CONFINEMENT STIFFENING OF AN ELASTOMER THERMAL PAD

A disc of cured gel with radius R and thickness t fills the gap between a processor and its lid. Both faces stick to rigid parallel plates and the rim is free of load. A force πR²P pushes the plates together by δ. The pressure P and the strain ε = δ/t count positive in compression. The gel is isotropic and elastic, with shear modulus G and bulk modulus K. Its apparent modulus is M = P/ε.

Heat crosses the gap one-dimensionally, with a conductivity k that does not depend on strain. The bulk resistance for unit area falls from t/k to (t − δ)/k, so the fraction removed is ε. The thermal question is therefore the mechanical one: how large is ε at a given P?

1. Dimensional analysis

The six quantities ε, P, G, K, R and t contain two independent dimensions, pressure and length. Four dimensionless groups remain:

ε = function of (P/G, K/G, s), with s = R/t.

At small strain ε is proportional to P, so that M/G depends on s and K/G alone. Sections 2 to 4 use small-strain elasticity. Sections 2, 3 and 5 take the gel as incompressible, K → ∞.

2. The thin pad, s ≫ 1

Let z run from 0 to t across the gap, and let u be the outward radial displacement. In a thin pad the pressure p depends on r alone to leading order, and the radial balance is G ∂²u/∂z² = dp/dr. With u = 0 on both plates,

u = −(dp/dr) z(t − z)/(2G), ∫u dz = −t³(dp/dr)/(12G).

Conservation of volume inside radius r requires πr²δ = 2πr ∫u dz. Hence dp/dr = −6Gδr/t³, and with p(R) = 0

p = 3Gδ(R² − r²)/t³.

The area average of R² − r² is R²/2, which gives

M = 3GR²/(2t²), ε = 2Pt²/(3GR²).

The second expression is the fraction of bulk resistance that pressure removes. The absolute reduction is 2Pt³/(3GR²k), which scales as t³. The largest shear strain, at the rim on the plates, is 3Rδ/t² = 3sε. Small-strain elasticity thus requires 3sε ≪ 1, a stronger condition than ε ≪ 1.

3. Bounds for every aspect ratio

Two energy theorems of linear elasticity enclose M for any s.

Upper bound. The true displacement minimises the elastic energy among incompressible fields that meet the plate conditions. Take a radial displacement r g(z) with g = 0 on the plates and ∫g dz = δ/2. The normal strains are g, g and −2g, and the shear strain is r g′. Averaged over the disc, the energy per area is

G ∫(6g² + R²g′²/4) dz.

Its minimum under the constraint has g proportional to 1 − cosh[q(2z/t − 1)]/cosh q, with q = √6/s. Equating the energy to Pδ/2 gives

M ≤ 3G/(1 − tanh q/q).

Lower bound. Any stress field in equilibrium that leaves the rim free gives a lower bound through the complementary energy. Put ζ = z − t/2 and Lp = (1/r) d(r dp/dr)/dr, and choose

σ_rr = σ_θθ = −p(r), σ_rz = p′ζ, σ_zz = −p − b + Lp (t²/24 − ζ²/2),

with constant b. Both equilibrium equations hold, and the rim is free if p(R) = p′(R) = 0. The complementary energy is

∫dA { b²t/(6G) + (t³/24G)[p′² + (Lp)²/μ²] }, μ = 6√5/t.

The force is ∫(p + b) dA, because the area integral of Lp vanishes with p′(R). Maximising force times δ minus complementary energy gives b = 3Gδ/t and

p = (3Gδ/t³){R² − r² + 2R[I₀(μr) − I₀(μR)]/[μI₁(μR)]},

where I₀, I₁ and I₂ are modified Bessel functions. With m = μR = 6√5 s, the bound is

M ≥ 3G + (3Gs²/2)[1 − 4I₂(m)/(m I₁(m))].

The bounds in units of G are:

s | lower | upper | 3s²/2
1 | 4.10 | 5.02 | 1.50
3 | 15.2 | 17.1 | 13.5
10 | 149 | 154 | 150
30 | 1339.6 | 1353.6 | 1350.0

Thin regime. For s ≫ 1 the bounds expand to

1 − 2/(3√5 s) + … ≤ M/(3Gs²/2) ≤ 1 + 12/(5s²) + …

Both ends tend to 1, which confirms the thin-pad law. If the first correction is written as c t/R, then c lies between −2/(3√5) and 0: a free rim can soften the pad at this order but cannot stiffen it.

Slender regime. For s ≪ 1 the upper bound tends to 3G(1 + s/√6), while the lower bound is at least 3G. Hence M → 3G, the modulus of uniaxial compression, and the leading relative correction is at most s/√6. The resistance fraction becomes P/(3G), independent of R and t.

Crossover. The two limiting laws 3G and 3Gs²/2 meet at s = √2. Confinement therefore sets in when the thickness falls below about R/√2.

4. Finite bulk modulus

The thin-pad modulus grows without limit as s increases, so a finite K must enter at large s. Let G ≪ K and s ≫ 1. A column of gel under pressure p loses the volume tp/K for unit area, and the volume balance becomes

δ = −(t³/12G) Lp + tp/K.

With p(R) = 0 and Λ = s√(12G/K), the solution is

p = Kε[1 − I₀(Λr/R)/I₀(Λ)], M = K I₂(Λ)/I₀(Λ).

For small Λ,

M = (3Gs²/2)(1 − Λ²/6 + …) = (3Gs²/2)(1 − 2Gs²/K + …).

For large Λ, M = K(1 − 2/Λ + …). The pressure is then nearly uniform except in a rim zone of width about R/Λ = t√(K/12G).

The laws 3Gs²/2 and K meet at s = √[(2/3)(K/G)], where Λ = √8. Beyond this crossover the fraction removed tends to P/K. At fixed R, thinning the pad first lowers the fraction as t² and then leaves it constant. The absolute reduction changes accordingly from t³ to Pt/(Kk).

5. Large pressure

To leave the small-strain range, take an incompressible neo-Hookean gel, whose energy density is (G/2)(F:F − 3) with deformation gradient F. Consider the family of deformations in which a point at initial radius ρ and height Z moves to radius ρf(Z), while horizontal planes stay plane. The rim bulges freely without touching the plates. Incompressibility makes each layer thinner by the factor 1/f², so the new gap is

t − δ = ∫dZ/f², with f = 1 on the plates.

For s → ∞ at fixed Pt²/(GR²), the term ρ²f′² dominates the energy density. Its average over the disc gives the energy per area (GR²/4)∫f′² dZ. Stationarity at fixed gap requires f″ to be proportional to −1/f³, which is solved by

f² = 1 + 4aZ(t − Z)/t².

Here f″f³ = −4a(1 + a)/t². This constant is minus the Lagrange multiplier of the gap constraint, and multiplying the multiplier by GR²/4 gives the pressure:

P = G(R/t)² a(1 + a).

Integrating 1/f² and eliminating a yields the ratio of the loaded to the unloaded bulk resistance,

(t − δ)/t = asinh(w)/w, w = (2t/R)√(P/G).

Small w. The fraction removed is

ε = (w²/6)(1 − 9w²/20 + …).

The first term is 2Pt²/(3GR²), as in Section 2. The correction is negative, because the pad stiffens as it thins.

Large w. The resistance ratio tends to ln(2w)/w. Apart from the logarithm, it falls as P^(−1/2).

The scale between the regimes is w = 1, or P = GR²/(4t²). At that pressure the ratio is asinh(1) = 0.881. These finite-strain results belong to the stated family and to the incompressible thin limit.

6. Numbers for a gel under a processor lid

The model pad has t = 0.5 mm and R = 15 mm, and it carries P = 100 kPa. Its assumed properties are G = 50 kPa, K = 1 GPa and k = 3 W/(m K). The results below are those of this model.

Aspect ratio: s = 30
Thin-pad modulus: 3GR²/(2t²) = 67.5 MPa
Fraction of bulk resistance removed: 0.148 %
Unloaded bulk resistance: t/k = 167 mm² K/W
Absolute reduction: 0.247 mm² K/W
Largest shear strain: 3sε = 0.133

The corrections can be compared term by term.

Edges. The bounds of Section 3 place the incompressible modulus between 66.98 and 67.68 MPa.

Compressibility. With Λ = 0.735, the modulus is 61.9 MPa, lower than the thin-pad value by 8.24 %. The fraction removed rises to 0.161 %.

Finite strain. With w = 0.0943, the term 9w²/20 lowers the fraction by a relative 0.40 %.

Compressibility is the largest of these three corrections.

The crossovers lie as follows. At the given radius, the slender law meets the thin-pad law at t = R/√2 = 10.6 mm. The thin-pad law meets the compressible limit at t = 0.130 mm. At the given thickness, the latter crossover would need R = 57.7 mm. The pressure scale w = 1 lies at 11.2 MPa.

Over what range of thickness does the thin-pad law describe the modulus? The figure shows the incompressible upper bound of Section 3 and the compressible thin-pad modulus of Section 4 against t, with R = 15 mm, G = 50 kPa and K = 1 GPa held fixed. The two curves run close together between the crossovers, where both follow 3GR²/(2t²); in thicker pads the upper bound levels off towards 3G, and in thinner ones the compressible modulus levels off towards K.

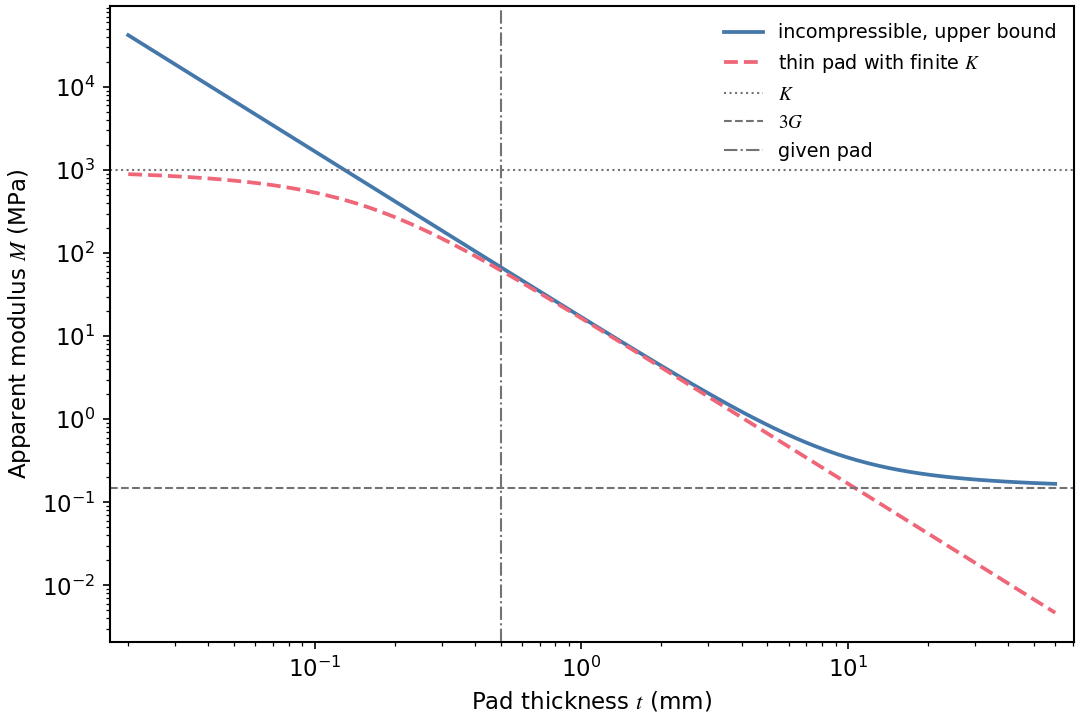

The given pad thus lies between the two thickness crossovers and below the pressure scale. Its regime is the confined one, with ε = 2Pt²/(3GR²) at leading order. By this law, doubling the pressure doubles the fraction removed, and doubling the radius at the same pressure divides it by four. With the finite K of Section 4, doubling the radius also doubles Λ, and the fraction is divided by 3.21.